THE THAWED GAUSSIAN AND ITS MEAN ENERGY: A BREATHING ELECTRON AFTER A GATE STEP

1. The model and the question

One electron moves along x in a gate-defined quantum dot. A sudden gate step changes the confinement at t = 0. The model has these premises:

- The effective mass is m = 0.2 mₑ (assumed).
- Before the step the confinement is harmonic with ħωᵢ = 4 meV (assumed), and the electron is in its ground state.
- After the step the potential is V(x) = ½mω²x²(1 + x²/ℓ²), with ħω = 2 meV and ℓ = 40 nm (both assumed).
- The step is sudden, so the wave function at t = 0 is the old ground state. It is a Gaussian centred at x = 0 with zero mean momentum.

The width σ is the standard deviation of x. Its initial value is σ₀ = √(ħ/(2mωᵢ)) = 6.90 nm.

The packet is propagated as a thawed Gaussian,

ψ(x,t) = exp{(i/ħ)[a(x−q)² + p(x−q) + c]}.

Here q and p are real, a and c are complex, and Im a > 0. At each instant V is replaced by its second-order Taylor polynomial about q. Dots denote time derivatives and primes denote x derivatives of the potential.

Question: what is the greatest width that this thawed Gaussian reaches?

2. A wrong attempt

WARNING: this attempt contains a false step, and its answer is wrong.

W1. By symmetry the centre stays at q = 0, p = 0. At the greatest width Re a = 0, and the Gaussian then has ⟨p̂²⟩ = ħ²/(4σ²).

W2. For a Gaussian ⟨x²⟩ = σ² and ⟨x⁴⟩ = 3σ⁴. At an instant with Re a = 0 the mean energy is therefore

E(σ) = ħ²/(8mσ²) + ½mω²σ² + 3mω²σ⁴/(2ℓ²).

W3. The Hamiltonian after the step does not depend on time. Hence the thawed Gaussian keeps its mean energy, and the greatest width σw obeys E(σw) = E(σ₀).

W4. Write σ₁ = ħ/(2mωσ₀). Removing the root σw = σ₀ from the equation leaves

3σw⁴ + (ℓ² + 3σ₀²)σw² − ℓ²σ₁² = 0,

σw² = [−(ℓ² + 3σ₀²) + √((ℓ² + 3σ₀²)² + 12ℓ²σ₁²)]/6.

W5. The wrong answer is σw = 11.9 nm.

3. The symptom

The answer depends on ℓ. If ℓ is doubled, the formula in W4 gives 13.1 nm instead of 11.9 nm.

The propagation cannot produce this dependence. It takes three things from the potential: V, V′ and V″ at the centre. At q = 0 they are

V(0) = 0, V′(0) = 0, V″(0) = mω².

None of them contains ℓ. The initial packet does not contain ℓ either. Two dots with the same ω and different ℓ therefore give the same thawed Gaussian at all times, with the same greatest width. A formula that gives them different widths contradicts the method it claims to describe.

4. The faulty line

The faulty line is W3. Let H = p̂²/2m + V be the full Hamiltonian. A state that evolves under H keeps ⟨H⟩, because H commutes with itself. The thawed Gaussian evolves under another operator,

H_L = p̂²/2m + V(q) + V′(q)(x−q) + ½V″(q)(x−q)².

The two differ by the remainder W = V − V_L, where V_L is the quadratic polynomial in H_L. In the dot W = mω²x⁴/(2ℓ²). Since H_L does not commute with W, the conservation law for H does not carry over to the thawed Gaussian.

Lines W1 and W2 are correct. The algebra in W4 is also correct, but it solves an equation that the packet does not obey.

5. The mended derivation

Equations of motion

Set y = x − q and insert ψ into iħ ∂ψ/∂t = H_L ψ. The left side divided by ψ is

−ȧy² + 2aq̇y − ṗy + pq̇ − ċ.

The kinetic term divided by ψ is

−iħa/m + (2ay + p)²/(2m).

Now compare powers of y.

Order y²: −ȧ = 2a²/m + ½V″(q), so

ȧ = −2a²/m − ½V″(q).

Order y: 2a(q̇ − p/m) = ṗ + V′(q). The right side is real, q̇ − p/m is real, and Im a > 0. Both sides must therefore vanish:

q̇ = p/m, ṗ = −V′(q).

Order 1: pq̇ − ċ = −iħa/m + p²/(2m) + V(q), so

ċ = L + iħa/m, with L = p²/(2m) − V(q).

The centre follows a classical trajectory. The real part of L accumulates the classical action, and the term iħa/m keeps the norm constant while the width changes.

Linear form

The equation for a is nonlinear. Put a = P/(2Z) with

Ż = P/m, Ṗ = −V″(q)Z, Z(0) = 1, P(0) = 2a(0).

Then ȧ = Ṗ/(2Z) − PŻ/(2Z²) = −½V″ − 2a²/m, as required. The equations for Z and P are the classical stability equations: they also govern the small separation of two neighbouring trajectories.

The density |ψ|² is proportional to exp(−2 Im a y²/ħ), so σ² = ħ/(4 Im a). The quantity Im(PZ*) is constant, because the derivative of PZ* is −V″|Z|² + |P|²/m, which is real. Since Im a = Im(PZ*)/(2|Z|²), it follows that

σ(t) = σ₀|Z(t)|.

The constant Im(PZ*) = 2 Im a(0) is positive, so Z does not pass through zero.

The breathing packet

In the dot q = p = 0 and V″ = mω². The initial ground state has a(0) = iħ/(4σ₀²). The stability equations give

Z(t) = cos ωt + i[ħ/(2mωσ₀²)] sin ωt.

Hence

σ²(t) = σ₀² cos² ωt + σ₁² sin² ωt, σ₁ = ħ/(2mωσ₀).

With the ground-state value of σ₀ this becomes σ₁ = σ₀ωᵢ/ω. Here ωᵢ > ω, so σ₁ is the greatest width. It is reached first at t₁ = π/(2ω) = 0.517 ps.

The correct answer is σ₁ = 13.8 nm. It is independent of ℓ, so the symptom has gone.

What happens to the energy

The state evolves under H_L, so the full mean energy changes at the rate

d⟨H⟩/dt = (i/ħ)⟨[H_L, H]⟩ = (i/ħ)⟨[p̂²/2m, W]⟩ = ⟨p̂W′ + W′p̂⟩/(2m).

For the thawed Gaussian the local momentum is p + 2y Re a, which turns the rate into

d⟨H⟩/dt = (1/m)⟨W′(p + 2y Re a)⟩.

In the dot W′ = 2mω²x³/ℓ² and ⟨x⁴⟩ = 3σ⁴. The rate is 12ω²σ⁴ Re a/ℓ². The imaginary part of the equation for a gives σ̇ = 2σ Re a/m, so the rate integrates to

⟨H⟩(t) − ⟨H⟩(0) = [3mω²/(2ℓ²)][σ⁴(t) − σ₀⁴].

The harmonic part of the mean energy stays constant, because at q = p = 0 the operator H_L is a fixed harmonic Hamiltonian. The quartic part follows σ⁴. This gives the following budget.

t/t₁ | σ (nm) | harmonic part (meV) | quartic part (meV) | ⟨H⟩ (meV)
0 | 6.90 | 1.25 | 0.0223 | 1.27
1/2 | 10.9 | 1.25 | 0.140 | 1.39
1 | 13.8 | 1.25 | 0.357 | 1.61

6. The size of the error

The wrong attempt gives 11.9 nm where the thawed Gaussian equations give 13.8 nm. The wrong width is too small by 1.94 nm, or 14 % of the correct answer.

Step W4 gives the wrong width σw, plotted here against ℓ together with the greatest width σ₁ of the thawed Gaussian, for m = 0.2 mₑ, ħωᵢ = 4 meV and ħω = 2 meV. The wrong width rises with ℓ and approaches σ₁ from below, whereas σ₁ is the same for every ℓ. The vertical line marks the dot with ℓ = 40 nm, and the gap between the curves there is the error just stated.

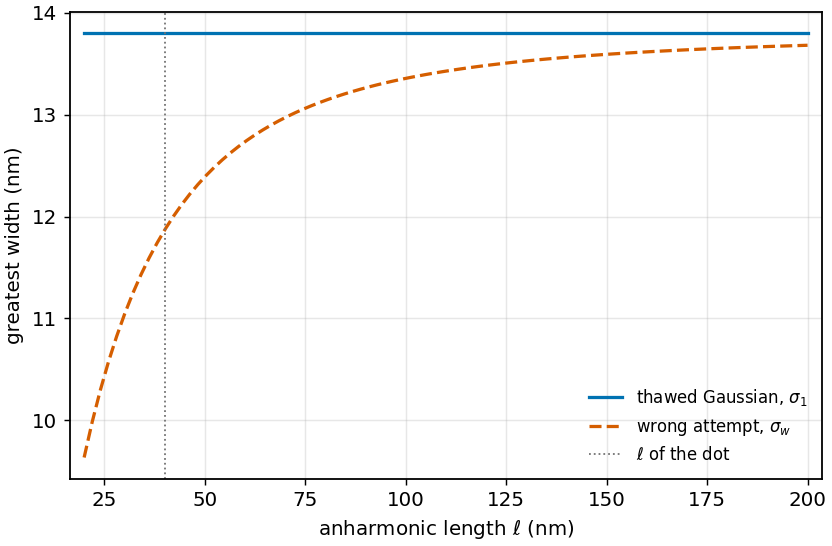

Line W3 also claims that the mean energy does not change. Between t = 0 and t₁ it rises by 0.335 meV, which is 26 % of its initial value. These figures belong to the model with its assumed parameters.

The rise is an artefact of the propagation. No energy enters the dot after the gate step, and the solution of the full Schrödinger equation keeps ⟨H⟩. The drift thus serves as a diagnostic: a nonzero drift proves that W has acted on the result. The converse does not hold. After a full breathing cycle σ returns to σ₀ and the net drift is zero, although W was nonzero throughout.

7. Range of validity

Quadratic potentials

If V is at most quadratic in x, then W = 0 and the thawed Gaussian solves the full Schrödinger equation. This holds for time-dependent coefficients too, since the derivation of the equations of motion in section 5 uses the potential at one instant. Mean energy is conserved in this class if the coefficients are also constant in time.

A bound for the anharmonic dot

Let ψ_f be the solution under H with the same initial state, and let δ = ψ_f − ψ. Subtracting the two evolution equations gives

iħ ∂δ/∂t = Hδ + Wψ.

The Hermitian operator H does not change the norm of δ, so

‖δ(t)‖ ≤ (1/ħ) ∫₀ᵗ ‖Wψ‖ dt′.

For the Gaussian ⟨x⁸⟩ = 3·5·7 σ⁸. Integration up to t₁ yields

‖δ(t₁)‖ ≤ B = √(3·5·7) · [πmω/(32ħℓ²)] · (3σ₀⁴ + 2σ₀²σ₁² + 3σ₁⁴).

For the dot B = 0.442. Each further quarter period adds the same amount, so after n quarter periods the bound is nB.

Since B is proportional to 1/ℓ², a required accuracy translates into a required ℓ. A guaranteed state error of at most 0.1 at t₁ calls for ℓ ≥ 84.1 nm, with the other parameters unchanged.

Comparison with the full Hamiltonian

A direct check represents H as a matrix in the lowest 50 number states of the initial oscillator and propagates the initial state to t₁. The results are:

- state error ‖δ(t₁)‖ = 0.226, which is below B;
- width under the full Hamiltonian at t₁: 11.5 nm;
- width from the same matrices without the quartic term: 13.8 nm.

The thawed Gaussian is wider at t₁ than the state under the full Hamiltonian. Two questions must therefore be kept apart. The value σ₁ is the correct output of the thawed Gaussian equations. Its distance from the full quantum result is the error of the local quadratic approximation.

A moving centre

Suppose the packet is displaced, and V is a cubic polynomial. Then W = V‴y³/6, and the energy rate of section 5 becomes

d⟨H⟩/dt = pV‴σ²/(2m).

The energy now drifts whenever the centre moves, even at an instant when the width is stationary. The classical energy of the centre, p²/(2m) + V(q), remains constant for a time-independent V. Its constancy follows from the equations for q and p and says nothing about ⟨H⟩.

Chaotic motion

Consider a driven system in one dimension whose classical trajectory is chaotic. Let neighbouring trajectories separate at the rate λ, so that |Z| grows as e^(λt). Let b = 3|V″/V‴| be a typical value along the trajectory. At |y| = b the cubic term of the potential equals the quadratic term in size, so the local quadratic premise is lost when σ reaches b.

Choose the initial width σ₀² = ħ/(2mλ). Then P(0) = imλ does not depend on ħ, and neither does Z(t). Setting σ₀e^(λt) = b gives

t* = (1/λ) ln(b/σ₀) = (1/(2λ)) ln(S₀/ħ), with S₀ = 2mλb².

A constant prefactor C in |Z| = Ce^(λt) shifts t* by −(ln C)/λ, which does not depend on ħ. The estimate therefore fixes the logarithmic growth with S₀/ħ, while the additive constant depends on the trajectory.

For the electron mass used above, with λ = 1 ps⁻¹ and b = 100 nm (both assumed), S₀/ħ = 34.6 and t* = 1.77 ps. Doubling b lengthens t* by (ln 2)/λ = 0.693 ps. At fixed λ and m, the usable time t* grows with the logarithm of b.

8. The corrected rule

To find the width of a thawed Gaussian, integrate q, p, Z and P, and use σ = σ₀|Z|. Do not impose conservation of ⟨H⟩ as an extra equation in an anharmonic potential. Compute ⟨H⟩ afterwards from the packet and, if V does not depend on time, read a drift as a sign of the neglected remainder W. For the electron in the dot this order of work gives σ₁ = 13.8 nm and exposes an energy drift of 0.335 meV.